# Power exchange in a phase-mismatched directional coupler

Light enters guide 1 of two parallel guides. The fraction of its power found in guide 2 after a length $z$ is

$$\frac{P_2(z)}{P_1(0)}=\frac{\kappa^2}{\kappa^2+\delta^2}\,\sin^2\!\left(z\sqrt{\kappa^2+\delta^2}\right),\qquad \delta=\frac{\beta_1-\beta_2}{2}.$$

Here $\kappa$ is the magnitude of the coupling coefficient, and $\beta_1,\beta_2$ are the propagation constants of the two guides. The derivation below starts from the coupled-mode description.

## Premises and conventions

1. **Two forward modes.** One mode per guide is retained, and both carry power towards $+z$. Their complex amplitudes are $a_1(z)$ and $a_2(z)$. The time factor is $e^{-i\omega t}$, so a forward wave varies as $e^{+i\beta z}$ with $\beta>0$.
2. **Power normalisation.** Guide $j$ carries $P_j=|a_j|^2$, and the total power is $P_1+P_2$.
3. **Linear and uniform coupler.** The amplitudes obey a linear first-order equation with constant coefficients:

$$\frac{d}{dz}\begin{pmatrix}a_1\\a_2\end{pmatrix}=iM\begin{pmatrix}a_1\\a_2\end{pmatrix},\qquad M=\begin{pmatrix}\beta_1&\kappa_{12}\\ \kappa_{21}&\beta_2\end{pmatrix}.$$

4. **No loss.** The total power is independent of $z$ for every choice of input amplitudes.
5. **Launch.** At $z=0$ all power is in guide 1: $a_2(0)=0$ and $P_1(0)=|a_1(0)|^2>0$.

The diagonal entries define $\beta_1$ and $\beta_2$. Any shift that one guide causes in the propagation constant of the other is therefore included in them. The coupling is taken to be nonzero.

## Step 1: losslessness fixes the form of the coupling

Write $a=(a_1,a_2)^T$. The total power is $a^\dagger a$, and the equation of motion gives

$$\frac{d}{dz}(a^\dagger a)=i\,a^\dagger(M-M^\dagger)a .$$

By premise 4 this vanishes for every $a$. Let $D=M-M^\dagger$ and insert four vectors in turn:

- $a=(1,0)^T$ gives $D_{11}=0$.
- $a=(0,1)^T$ gives $D_{22}=0$.
- $a=(1,1)^T$ then gives $D_{12}+D_{21}=0$.
- $a=(1,i)^T$ then gives $i(D_{12}-D_{21})=0$.

The last two conditions together give $D_{12}=D_{21}=0$. Hence $M=M^\dagger$, which means that $\beta_1$ and $\beta_2$ are real and

$$\kappa_{21}=\kappa_{12}^*,\qquad \kappa\equiv|\kappa_{12}|=|\kappa_{21}|>0 .$$

## Step 2: remove the common phase

Define the mean propagation constant $\bar\beta=(\beta_1+\beta_2)/2$ and set $a(z)=e^{i\bar\beta z}\,b(z)$. The factor has modulus 1, so $P_j=|b_j|^2$. Since $\beta_1-\bar\beta=\delta$ and $\beta_2-\bar\beta=-\delta$,

$$\frac{db}{dz}=iHb,\qquad H=\begin{pmatrix}\delta&\kappa_{12}\\ \kappa_{12}^*&-\delta\end{pmatrix}.$$

The powers thus depend on the propagation constants through $\delta$, not through $\bar\beta$.

## Step 3: solve for the amplitudes

Squaring $H$ cancels the off-diagonal entries, because $\delta\kappa_{12}-\kappa_{12}\delta=0$. Each diagonal entry becomes $\delta^2+|\kappa_{12}|^2$. Therefore

$$H^2=s^2\,\mathbb 1,\qquad s=\sqrt{\kappa^2+\delta^2}>0 .$$

Differentiating the equation for $b$ once more gives

$$\frac{d^2b}{dz^2}=iH\frac{db}{dz}=-H^2b=-s^2b .$$

Each amplitude is a harmonic function of $sz$. The solution is fixed by $b(0)$ and by the initial slope $b'(0)=iHb(0)$:

$$b(z)=\cos(sz)\,b(0)+\frac{i\sin(sz)}{s}\,H\,b(0).$$

With $b(0)=(b_1(0),0)^T$, the first column of $H$ supplies the result:

$$b_1(z)=\left[\cos(sz)+\frac{i\delta}{s}\sin(sz)\right]b_1(0),\qquad
b_2(z)=\frac{i\kappa_{12}^*}{s}\sin(sz)\,b_1(0).$$

## Step 4: take the powers

The squared moduli are

$$\frac{P_2(z)}{P_1(0)}=\frac{\kappa^2}{s^2}\sin^2(sz),\qquad
\frac{P_1(z)}{P_1(0)}=\cos^2(sz)+\frac{\delta^2}{s^2}\sin^2(sz).$$

The first expression is the stated result. The two fractions add to 1 because $\kappa^2+\delta^2=s^2$, as premise 4 requires.

## The same result as a beat between supermodes

A supermode is a solution whose amplitudes share one factor $e^{iqz}$. Inserting this form into the equation for $a$ shows that $q$ is an eigenvalue of $M$. Since $M=\bar\beta\,\mathbb 1+H$, and $H$ has zero trace and $H^2=s^2\mathbb 1$, the two values are

$$q_\pm=\bar\beta\pm s .$$

Choose the phase of $a_2$ so that $\kappa_{12}=\kappa$; this leaves the powers unchanged. Define an angle $\theta$ between 0 and $\pi/2$ by $\cos2\theta=\delta/s$ and $\sin2\theta=\kappa/s$. The normalised supermodes are

$$v_+=\begin{pmatrix}\cos\theta\\ \sin\theta\end{pmatrix},\qquad
v_-=\begin{pmatrix}-\sin\theta\\ \cos\theta\end{pmatrix}.$$

The launched state is $(1,0)^T=\cos\theta\,v_+-\sin\theta\,v_-$. After a length $z$, its component in guide 2 is

$$\cos\theta\sin\theta\left(e^{isz}-e^{-isz}\right)=i\sin2\theta\,\sin(sz),$$

apart from the common phase. Its squared modulus is again $(\kappa^2/s^2)\sin^2(sz)$. The prefactor comes from the unequal shares of the supermodes in the two guides, and the sine comes from their phase difference $2sz$.

## Consequences for design

**Largest transfer.** The sine squared first reaches 1 at

$$L_{\max}=\frac{\pi}{2\sqrt{\kappa^2+\delta^2}},\qquad
F=\frac{P_2(L_{\max})}{P_1(0)}=\frac{\kappa^2}{\kappa^2+\delta^2}.$$

Complete transfer requires $\delta=0$ and then first occurs at $L_c=\pi/(2\kappa)$. For $\delta\neq0$ the maximum is lower and comes earlier, because $s>\kappa$.

**Allowed mismatch.** Solving the expression for $F$ for the mismatch shows that a maximum transfer of at least $F_0$, with $0<F_0<1$, requires

$$|\delta|\le\kappa\sqrt{\frac{1}{F_0}-1}.$$

At $|\delta|=\kappa$ the maximum transfer is one half.

**Short couplers.** Expanding the sine squared in powers of $z$ gives

$$\frac{P_2(z)}{P_1(0)}=\kappa^2z^2-\frac{\kappa^2(\kappa^2+\delta^2)}{3}z^4+\dots$$

The mismatch first enters in the fourth-order term.

**Exchange of input ports.** Relabelling the guides changes $\delta$ to $-\delta$ and leaves $\kappa$ unchanged. The cross-coupled fraction is therefore the same for launch into either guide.

## Numerical illustration: two shallow-etched silicon ribs

Consider a model coupler made of two shallow-etched silicon rib guides with a gap of 300 nm, operated at a vacuum wavelength $\lambda$ of 1310 nm. The premises above are applied to one mode in each rib.

Effective indices are defined by $\beta_j=2\pi n_j/\lambda$. Two model parameters are needed:

- For identical ribs at this gap, the effective indices of the two supermodes are assumed to differ by $\Delta n_s=$ 0.01.
- The actual ribs have different widths, with an assumed index difference $n_1-n_2=$ 0.004. The coupling $\kappa$ is assumed to keep its value for identical ribs.

The gap enters through the assumed $\Delta n_s$. For identical ribs, $q_+-q_-=2\kappa$, so $2\kappa=2\pi\Delta n_s/\lambda$. Together with the definition of $\delta$ this gives

$$\kappa=\frac{\pi\,\Delta n_s}{\lambda},\qquad \delta=\frac{\pi\,(n_1-n_2)}{\lambda}.$$

Suppose the coupler has been cut to $L_c$, the length for complete transfer between identical ribs. The model then gives:

| Quantity | Expression | Value |
|---|---|---|
| Coupling | $\kappa$ | 24.0 mm⁻¹ |
| Mismatch | $\delta$ | 9.59 mm⁻¹ |
| Length as cut | $L_c=\pi/(2\kappa)$ | 65.5 µm |
| Length of largest transfer | $L_{\max}=\pi/(2s)$ | 60.8 µm |
| Largest transferred fraction | $F=\kappa^2/s^2$ | 0.862 |
| Fraction transferred at $L_c$ | $F\sin^2(sL_c)$ | 0.850 |

The fraction left in guide 1 at $L_c$ is 0.150. It separates into two parts:

$$1-F\sin^2(sL_c)=(1-F)+F\cos^2(sL_c).$$

The first part, 0.138, is set by the mismatch and remains at every length. The second part, 0.0126, arises because $L_c$ exceeds $L_{\max}$. Shortening the coupler to $L_{\max}$ removes the second part; removing the first requires equal propagation constants. In this model the first part is the larger one, so matching the ribs recovers more power than correcting the length.

The plot below shows the fraction of power in guide 2 against the length $z$ for identical ribs, for the actual ribs with $\delta=$ 0.4 $\kappa$, and for $\delta=\kappa$, with $\kappa$ held at 24.0 mm⁻¹. As the mismatch grows, the first maximum becomes lower and comes earlier. At the marked length $L_c$ the curve for the actual ribs is just past its maximum, so most of its distance from 1 is due to the lowered maximum.

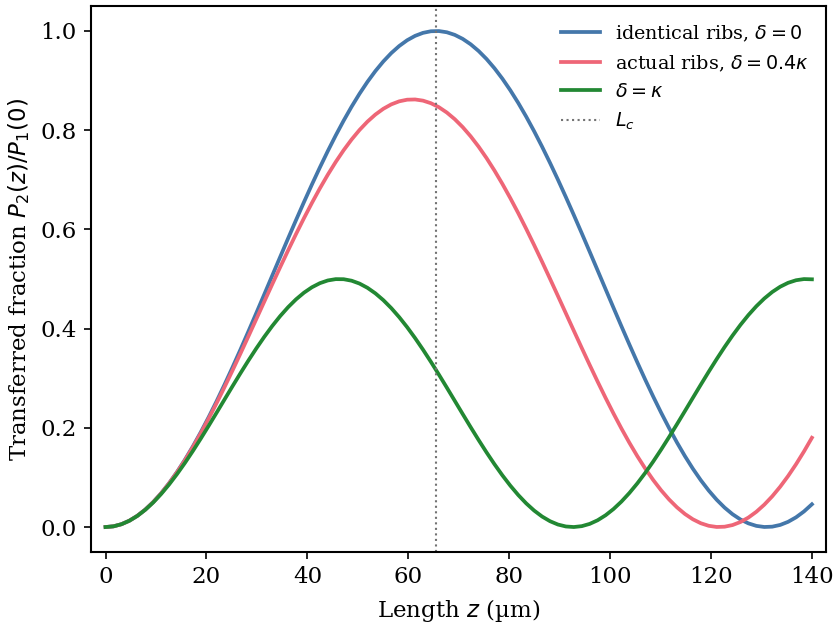

